\section*{Critical hole in a thin oxide between bonded silicon wafers}

A silicon-filled hole through a buried oxide layer removes two pieces of Si/SiO$_2$ interface and creates two new surfaces: a side wall of oxide against silicon, and a grain boundary where the two wafers meet. The side wall costs energy in proportion to the hole radius. The exchange of interface for grain boundary changes the energy in proportion to the radius squared. I derive the radius beyond which widening the hole lowers the energy, and the energy needed to reach it.

\subsection*{Premises and conventions}

I take a flat oxide layer of uniform thickness $h$ between a Si(110) wafer and a Si(100) wafer, and I follow one hole in a region of area $A$. The premises are these.

\begin{enumerate}
\item Interfaces are sharp. Each contributes its area times a constant excess free energy per area, taken at the annealing temperature $T$. I write $s>0$ for Si/SiO$_2$, whatever its orientation, and $g>0$ for the silicon grain boundary lying parallel to the wafers. Neither depends on $h$, and the lines where interfaces meet carry no energy of their own.
\item The amounts of silicon and of oxide in the region are conserved, and each phase has a fixed density. No oxygen dissolves or leaves. The bulk free energies therefore stay constant.
\item Strain energy is left out.
\item The hole is a right circular cylinder of radius $r$, with its axis normal to the wafers. Silicon fills it, and the two crystals meet inside it on a flat disc parallel to the wafers. The displaced oxide spreads evenly over the rest of the region.
\item At fixed temperature and volume, the radius relaxes in the direction that lowers the free energy.
\end{enumerate}

The grain boundary cannot be removed by turning one wafer about the common normal. Such a turn leaves a $\{110\}$ plane of one crystal parallel to a $\{100\}$ plane of the other, and no symmetry operation of the cubic lattice carries one family into the other. The crystals stay misoriented at every twist angle. I hold that angle fixed, so $g$ is one number.

\subsection*{Energy with the oxide volume conserved}

Before the hole forms, the region holds two oxide faces of area $A$ each, with energy $2As$. With the hole present, the oxide covers the area $A-\pi r^2$ and has a new thickness $h'$. Conservation of its volume gives
\begin{equation}
(A-\pi r^2)\,h' = A h
\quad\Longrightarrow\quad
h'=\frac{A h}{A-\pi r^2}.
\label{eq:volume}
\end{equation}
The outer faces of the wafers can stay where they are: the silicon that fills the hole has the same volume as the silicon displaced by the thickened oxide.

Three terms make up the new interface energy. The two oxide faces contribute $2(A-\pi r^2)s$, the side wall contributes $2\pi r h's$, and the disc contributes $\pi r^2g$. Subtracting the initial energy, I get
\begin{equation}
\Delta F_A(r)=\frac{2\pi r h s A}{A-\pi r^2}-\pi r^2(2s-g).
\label{eq:finite}
\end{equation}
The height of the disc inside the hole does not appear, because neither the area of the disc nor the total area of the wall depends on it.

Now I let $A$ grow at fixed $r$. The factor $A/(A-\pi r^2)$ tends to 1, which leaves
\begin{equation}
\Delta F(r)=2\pi r h s-\pi r^2 D,\qquad D=2s-g.
\label{eq:energy}
\end{equation}
The difference between the two expressions is
\begin{equation}
\Delta F_A(r)-\Delta F(r)=\frac{2\pi^2r^3hs}{A-\pi r^2},
\label{eq:correction}
\end{equation}
which vanishes as $1/A$ for large $A$. From here on I use Eq.~(\ref{eq:energy}), the energy of a single hole in a wide layer.

\subsection*{Critical radius and barrier}

Differentiating Eq.~(\ref{eq:energy}) twice gives
\begin{equation}
\frac{d\Delta F}{dr}=2\pi(hs-rD),\qquad
\frac{d^2\Delta F}{dr^2}=-2\pi D.
\label{eq:derivatives}
\end{equation}
If $g\ge 2s$, then $D\le0$ and the first derivative is positive at every radius. A hole of any size then lowers its energy by closing, and there is no critical radius.

If $g<2s$, then $D>0$. The first derivative vanishes at
\begin{equation}
r_*=\frac{hs}{2s-g},
\label{eq:radius}
\end{equation}
and the negative second derivative makes this point a maximum. Substituting it into Eq.~(\ref{eq:energy}) gives
\begin{equation}
\Delta F_*=\frac{2\pi h^2s^2}{D}-\frac{\pi h^2s^2}{D}
=\frac{\pi h^2s^2}{2s-g}.
\label{eq:barrier}
\end{equation}
These are the critical radius and the barrier. At fixed $s$ and $g$, the radius grows as $h$ and the barrier as $h^2$.

Completing the square in Eq.~(\ref{eq:energy}) shows the whole energy curve at once:
\begin{equation}
\Delta F(r)=\Delta F_*-\pi D\,(r-r_*)^2.
\label{eq:square}
\end{equation}
A hole with $r<r_*$ lowers its energy by shrinking, and one with $r>r_*$ lowers it by widening. The energy returns to that of the intact layer at $r=2r_*$. Between $r_*$ and $2r_*$ a hole therefore widens although its energy still lies above that of the intact layer.

I can read the same condition as a balance of forces on the wall. If the wall moves outward by $\delta r$, it sweeps the area $2\pi r\,\delta r$ and releases the energy $2\pi rD\,\delta r$. Its circumference grows by $2\pi\,\delta r$, which costs $2\pi hs\,\delta r$. Per unit length of circumference, the outward force is $D$ and the inward force is $hs/r$. They are equal at $r=r_*$.

\subsection*{Other cross-sections}

The circular section was a premise, so I check what it does to the barrier. Let a hole with vertical walls have a cross-section of area $S$, bounded by a simple closed curve of length $P$. The bookkeeping that led to Eq.~(\ref{eq:energy}) now gives
\begin{equation}
\Delta F=hsP-DS\;\ge\;2hs\sqrt{\pi S}-DS.
\label{eq:prism}
\end{equation}
The inequality is the isoperimetric theorem, $P^2\ge4\pi S$, with equality for the circle.

Suppose such a hole opens continuously from $S=0$ and ends with $\Delta F<0$. At the end, Eq.~(\ref{eq:prism}) requires $\sqrt S>2\sqrt\pi\,hs/D$, which means $S>4\pi r_*^2$. On the way the area must pass through $\pi r_*^2$. There the right-hand side of Eq.~(\ref{eq:prism}) equals $\Delta F_*$, so the energy is at least $\Delta F_*$. Among holes with vertical walls, the circular one thus gives the lowest barrier.

A square hole of side $a$ shows the difference. Its energy $4ahs-a^2D$ has its maximum at $a=2hs/D$, with the value $4h^2s^2/D$. This exceeds the circular barrier by the factor $4/\pi$.

\subsection*{Curved walls and the dihedral angle}

Next I ask what happens if the wall may bend. The grain boundary meets the oxide along a line. Let $\psi$ be the angle, measured through the oxide, between the two Si/SiO$_2$ interfaces that meet there. With isotropic $s$, the forces on the line balance when
\begin{equation}
g=2s\cos\frac{\psi}{2}.
\label{eq:dihedral}
\end{equation}
For $0<g<2s$ this has one solution with $0<\psi<\pi$. Inserting it into $D$ gives $D=2s[1-\cos(\psi/2)]=4s\sin^2(\psi/4)$, and hence
\begin{equation}
r_*=\frac{h}{4\sin^2(\psi/4)},\qquad
\Delta F_*=\frac{\pi h^2s}{4\sin^2(\psi/4)}.
\label{eq:angleform}
\end{equation}
In units of the oxide thickness, the critical radius depends on the dihedral angle alone.

A straight vertical wall has $\psi=\pi$ at a disc that lies between the two faces. Equation~(\ref{eq:dihedral}) would then require $g=0$. For $g>0$ the pull of the grain boundary is unbalanced, so the cylinder is not a stationary shape once the wall is free to bend.

The cylinder still yields a bound. Consider all continuous ways of opening the layer that end below the energy of the intact layer, and assign to each the highest energy it passes through. The barrier for free shapes is the greatest lower bound of these highest energies. Widening a cylinder from $r=0$ to some $r>2r_*$ is one of these ways, and its highest energy is $\Delta F_*$. With the same interface energies, the barrier for free shapes therefore cannot exceed Eq.~(\ref{eq:barrier}).

\subsection*{Bounds from the two energies}

Equation~(\ref{eq:radius}) can be written $r_*/h=1/(2-g/s)$. For $0<g<2s$ this gives $r_*>h/2$: the diameter of the critical cylinder exceeds the oxide thickness.

The barrier has a lower bound that does not contain $s$. From
\begin{equation}
\frac{s^2}{2s-g}-g=\frac{(s-g)^2}{2s-g}\ge0
\label{eq:boundstep}
\end{equation}
it follows that
\begin{equation}
\Delta F_*\ge\pi h^2g,
\label{eq:bound}
\end{equation}
with equality at $s=g$, where $r_*=h$. This bound applies to the cylindrical hole.

The response to small changes in the energies follows by differentiating the logarithms of Eqs.~(\ref{eq:radius}) and~(\ref{eq:barrier}):
\begin{equation}
\frac{\partial\ln r_*}{\partial\ln g}=\frac{\partial\ln\Delta F_*}{\partial\ln g}=\frac{g}{D},\qquad
\frac{\partial\ln\Delta F_*}{\partial\ln s}=\frac{2(s-g)}{D}.
\label{eq:sensitivity}
\end{equation}
A larger $g$ raises both the radius and the barrier. A larger $s$ raises the barrier if $s>g$ and lowers it if $s<g$. The second case arises because $s$ enters twice: it sets the cost of the wall, and it also sets the energy released when the two faces disappear.

\subsection*{Different energies on the two wafers}

The two wafers expose different crystal planes, so I now relax the premise of a single $s$. Let $s_1$ and $s_2$ be the energies of the flat oxide faces on Si(110) and Si(100). Let $w_1$ and $w_2$ be the wall energies per area for the two crystals, each averaged around the circumference. If the first crystal fills the height $z$ of the hole and the second fills $h-z$, the wall costs
\begin{equation}
2\pi r\,[z w_1+(h-z)w_2].
\label{eq:wall}
\end{equation}
This is linear in $z$, so its minimum over $0\le z\le h$ is $2\pi rhw$, where $w$ is the smaller of $w_1$ and $w_2$. If the two differ, the disc of lowest energy lies flush with one oxide face, and the crystal with the cheaper wall fills the hole.

The faces removed now release $s_1+s_2$ per area. With $g$ taken as the same at every disc height, the steps from Eq.~(\ref{eq:energy}) to Eq.~(\ref{eq:barrier}) carry over and give, for $g<s_1+s_2$,
\begin{equation}
r_*=\frac{hw}{s_1+s_2-g},\qquad
\Delta F_*=\frac{\pi h^2w^2}{s_1+s_2-g}.
\label{eq:general}
\end{equation}
Setting $s_1=s_2=w=s$ recovers the earlier result, which I use below.

\subsection*{Starting from a pinhole}

If the layer already contains a pinhole of radius $r_0<r_*$, the energy still to be supplied follows from Eq.~(\ref{eq:square}):
\begin{equation}
\Delta F_*-\Delta F(r_0)=\pi D\,(r_*-r_0)^2.
\label{eq:remaining}
\end{equation}
I compare it with a chosen multiple $m$ of the thermal energy $k_BT$. If $\Delta F_*\ge mk_BT$, the remaining barrier equals $mk_BT$ at the pinhole radius
\begin{equation}
r_m=r_*-\sqrt{\frac{mk_BT}{\pi D}}.
\label{eq:pinhole}
\end{equation}
For a layer without pinholes, I instead set the full barrier equal to $mk_BT$ and solve for the thickness:
\begin{equation}
h_m=\frac{1}{s}\sqrt{\frac{mk_BTD}{\pi}}.
\label{eq:thickness}
\end{equation}

\subsection*{Numerical illustration}

I take a model oxide of thickness 1 nm between Si(110) and Si(100), annealed at 1400 K. The interface energy $s=$ 0.5 J/m$^2$ and the grain-boundary energy $g=$ 0.6 J/m$^2$ are assumed, so the results belong to this model. They satisfy $g<2s$, with $D=$ 0.400 J/m$^2$. For the thermal comparison I choose $m=$ 30.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value \\
\hline
Critical radius $r_*$ & 1.25 nm \\
Barrier $\Delta F_*$ & 12.3 eV \\
Barrier in units of $k_BT$ & 102 \\
Lower bound $\pi h^2g$ & 11.8 eV \\
Radius $2r_*$ of zero net energy & 2.50 nm \\
Pinhole radius $r_m$ & 0.571 nm \\
Thickness $h_m$ & 0.543 nm \\
\hline
\end{tabular}
\end{center}

The intact layer has a barrier above the chosen threshold. A pinhole of radius $r_m$ brings the remaining barrier down to that threshold, and so does thinning an intact layer to $h_m$.

The hole radius $r$ is varied in the figure, which shows $\Delta F(r)$ from Eq.~(\ref{eq:energy}) at fixed $h=$ 1 nm, $s=$ 0.5 J/m$^2$ and $g=$ 0.6 J/m$^2$, with $r_m$ marked for $m=$ 30 and $T=$ 1400 K. The energy rises to its maximum of 12.3 eV at $r_*$ and falls back to that of the intact layer at 2.50 nm. At $r_m$ the curve has already climbed most of the way to the maximum.

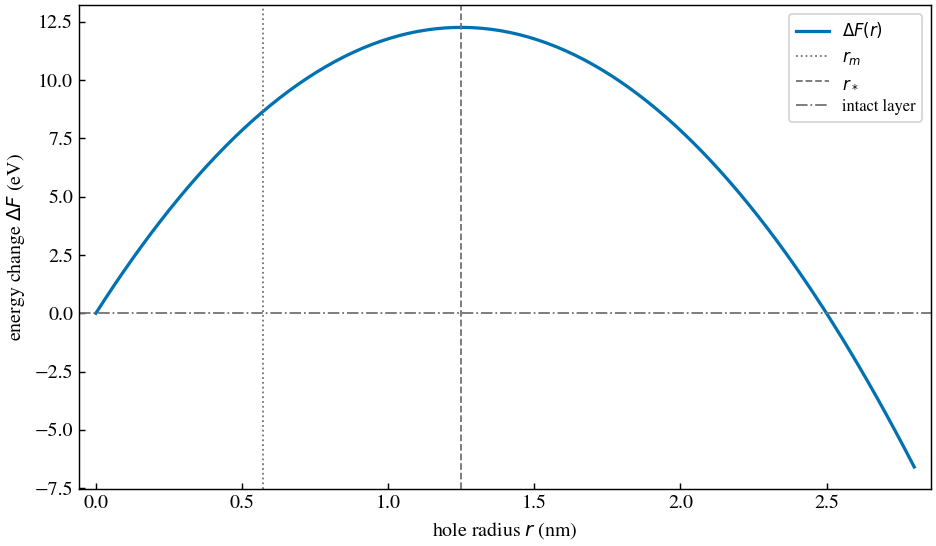

For an assumed square region of side 1000 nm around the hole, Eq.~(\ref{eq:correction}) adds 0.120 meV at $r=r_*$. This is less than one hundredth of $k_BT$, so the wide-layer energy serves here.

The assumed energies have $s<g$, so a small increase in $s$ lowers the barrier. By Eq.~(\ref{eq:sensitivity}), a small fractional change in $g$ changes both $r_*$ and $\Delta F_*$ by 1.50 times that fraction. For this model, a cylindrical hole widens spontaneously once its radius exceeds 1.25 nm, and opening one from the intact layer takes 12.3 eV.